# Nitrogen plasma source: the neglect of gas-phase recombination

## Problem

A plasma source supplies atomic nitrogen for the growth of dilute GaAsN. It is fed with N$_2$ diluted in Ar. The steady ratio of the atomic to the molecular nitrogen flux is first written without recombination in the gas. Derive this ratio, locate the assumption, find the first correction when it is dropped, and evaluate the correction for the model source below.

**Premises and conventions.**

- The densities $n_1$ of N, $n_2$ of N$_2$ and $n_{\rm Ar}$ of Ar are uniform in the plasma volume $V$. The gas is Maxwellian at one temperature $T$, with mean speeds $v_1$ for N and $v_2$ for N$_2$.
- $n_2$ is the density in the running discharge. The feed holds it fixed when recombination is added.
- An atom that strikes the wall, of area $A_w$ without the exit, is lost with probability $\gamma$.
- The exit has area $a$. Flow through it is free-molecular, with the same transmission $W$ for N and N$_2$; particles that are not transmitted return to the plasma.
- $J$ is the number of particles of a species that leave the exit per unit time.
- The rate coefficients count events. One dissociation makes two atoms, and one recombination removes two.

**Data.** The source is a model cylinder. The parameters marked "assumed" are model values.

| Quantity | Value | Unit | Status |
|---|---|---|---|
| radius | 1.5 | cm | given |
| length | 8 | cm | given |
| exit area $a$ | 0.03 | cm² | given |
| N$_2$ density $n_2$ | 1.5 × 10¹⁴ | cm⁻³ | given |
| Ar density $n_{\rm Ar}$ | 1.35 × 10¹⁵ | cm⁻³ | given |
| gas temperature $T$ | 500 | K | assumed |
| transmission $W$ | 0.5 | – | assumed |
| loss probability $\gamma$ | 0.01 | – | assumed |
| electron density $n_e$ | 10¹¹ | cm⁻³ | assumed |
| dissociation coefficient $k_d$ | 10⁻¹⁰ | cm³/s | assumed |
| three-body coefficient $k_r$, for Ar and N$_2$ alike | 10⁻³² | cm⁶/s | assumed |

The mass of a nitrogen atom is 14.007 amu.

## Solution

### (a) Ratio without gas-phase recombination (5 marks)

A Maxwellian gas of density $n$ and mean speed $v$ sends $nv/4$ particles per unit area and time onto a surface. Atoms are therefore removed at the wall at the rate $\gamma A_w n_1v_1/4$ and through the exit at the rate $Wa\,n_1v_1/4$. With the effective loss area

$$S=\gamma A_w+Wa ,$$

the steady atom balance is

$$2k_dn_en_2V=\frac{n_1v_1}{4}\,S .$$

The exit fluxes are $J_{\rm N}=Wa\,n_1v_1/4$ and $J_{{\rm N}_2}=Wa\,n_2v_2/4$. Their ratio is $n_1v_1/(n_2v_2)$, and the balance gives

$$r_0=\frac{J_{\rm N}}{J_{{\rm N}_2}}=\frac{8k_dn_eV}{v_2\,(\gamma A_w+Wa)} .$$

The speed $v_1$ has cancelled, and so has $n_2$. The Ar density does not appear explicitly.

### (b) Where the assumption enters (4 marks)

It enters in the atom balance, whose right-hand side contains surface losses alone. The omitted process is

$$\mathrm{N+N+M\rightarrow N_2+M},\qquad \mathrm{M=Ar,\ N_2}.$$

Atoms as third bodies are left out of the model. With equal coefficients for Ar and N$_2$, the number of events per unit volume and time is $Kn_1^2$, where

$$K=k_r(n_{\rm Ar}+n_2).$$

Each event removes two atoms, so the full balance reads

$$2k_dn_en_2V=\frac{n_1v_1}{4}\,S+2Kn_1^2V .$$

The expressions for the exit fluxes do not change. The correction to the flux ratio is thus the correction to $n_1$ at fixed $n_2$.

### (c) The first correction (6 marks)

Divide the balance by $V$ and define the surface loss frequency and the uncorrected atom density:

$$\nu_w=\frac{v_1S}{4V},\qquad n_0=\frac{2k_dn_en_2}{\nu_w}.$$

With $y=n_1/n_0=r/r_0$, division by $\nu_wn_0$ gives

$$y+\varepsilon y^2=1,\qquad \varepsilon=\frac{2Kn_0}{\nu_w}=\frac{4Kk_dn_en_2}{\nu_w^2}.$$

The parameter $\varepsilon$ compares the atom loss frequency in the gas, $2Kn_0$, with that at the surfaces. The positive root is

$$y=\frac{2}{1+\sqrt{1+4\varepsilon}}=1-\varepsilon+2\varepsilon^2-\dots$$

To first order in $\varepsilon$ the flux ratio is therefore

$$\boxed{\;r\simeq\frac{8k_dn_eV}{v_2S}\left[1-\frac{64\,k_r(n_{\rm Ar}+n_2)\,k_dn_en_2V^2}{v_1^2S^2}\right]\;}$$

The sign is negative because recombination removes atoms. The corrected ratio depends on $n_2$ and $n_{\rm Ar}$, which $r_0$ does not contain.

The full root for $r/r_0$ is compared with the first-order form $1-\varepsilon$ as a function of $\varepsilon$, the only parameter on which either depends. The two curves merge at small $\varepsilon$, and the first-order form lies increasingly below the root as $\varepsilon$ grows. At $\varepsilon=1$ it has fallen to zero, while the full root is still 0.618.

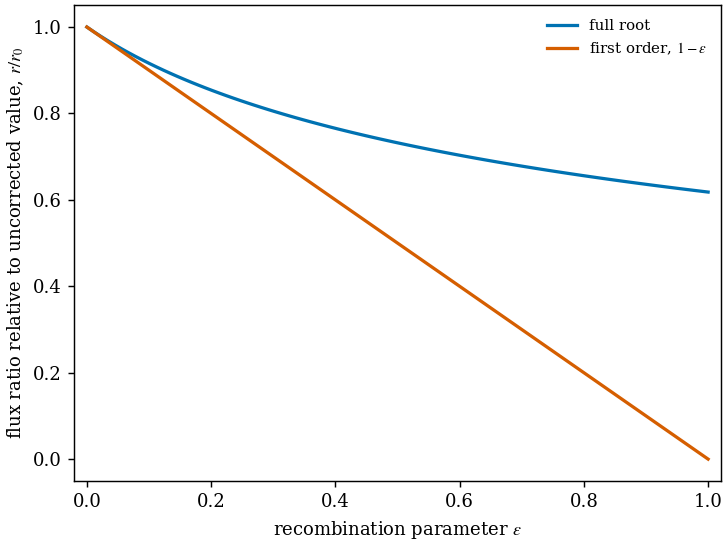

**Bounds.** The quadratic can be written $1-y=\varepsilon y^2$. Since $y<1$, the relative reduction is less than $\varepsilon$. Hence $y>1-\varepsilon$, and for $\varepsilon<1$ this gives

$$\varepsilon(1-\varepsilon)^2<1-\frac{r}{r_0}<\varepsilon .$$

### (d) Size in the model source (5 marks)

The cylinder has $V=$ 56.5 cm³ and, after subtraction of the exit, $A_w=$ 89.5 cm². The remaining steps are as follows.

| Quantity | Value | Unit |
|---|---|---|
| $v_1$ | 869 | m/s |
| $v_2$ | 615 | m/s |
| $S$ | 0.910 | cm² |
| $r_0$ | 0.0809 | – |
| $n_0$ | 8.58 × 10¹² | cm⁻³ |
| surface loss frequency $\nu_w$ | 350 | s⁻¹ |
| gas loss frequency $2Kn_0$ | 2.57 × 10⁻⁴ | s⁻¹ |
| $\varepsilon$ | 7.36 × 10⁻⁷ | – |

Gas-phase recombination lowers the flux ratio by the fraction 7.36 × 10⁻⁷, which is an absolute change of 5.95 × 10⁻⁸ in $r_0$. This is a result for the model source with its assumed coefficients.

The change can be expressed as an equivalent shift of the wall loss probability. From $r_0\propto1/S$,

$$\frac{\delta r_0}{r_0}=-\frac{\gamma A_w}{S}\,\frac{\delta\gamma}{\gamma}.$$

A relative increase of $\gamma$ by $\varepsilon S/(\gamma A_w)=$ 7.48 × 10⁻⁷ lowers the ratio by the same amount to first order.

### (e) Effect of the argon dilution (4 marks)

Let $n_t=n_{\rm Ar}+n_2$ and $x=n_2/n_t$. Then $K=k_rn_t$ and

$$\varepsilon=\frac{4k_rk_dn_e}{\nu_w^2}\,x\,n_t^2 .$$

Compare mixtures at fixed $n_t$, $n_e$, $k_d$, $\gamma$ and $T$. Replacing N$_2$ by Ar leaves $K$ unchanged, because $n_t$ is fixed and both have the same coefficient in the model. It lowers the atom density in proportion to $x$, and $\varepsilon$ falls in the same proportion.

Here $x=$ 0.100. Undiluted N$_2$ at the same $n_t$ would give $\varepsilon=$ 7.36 × 10⁻⁶, against 7.36 × 10⁻⁷ for the mixture. Under these conditions dilution with Ar reduces the correction, although Ar itself acts as a third body.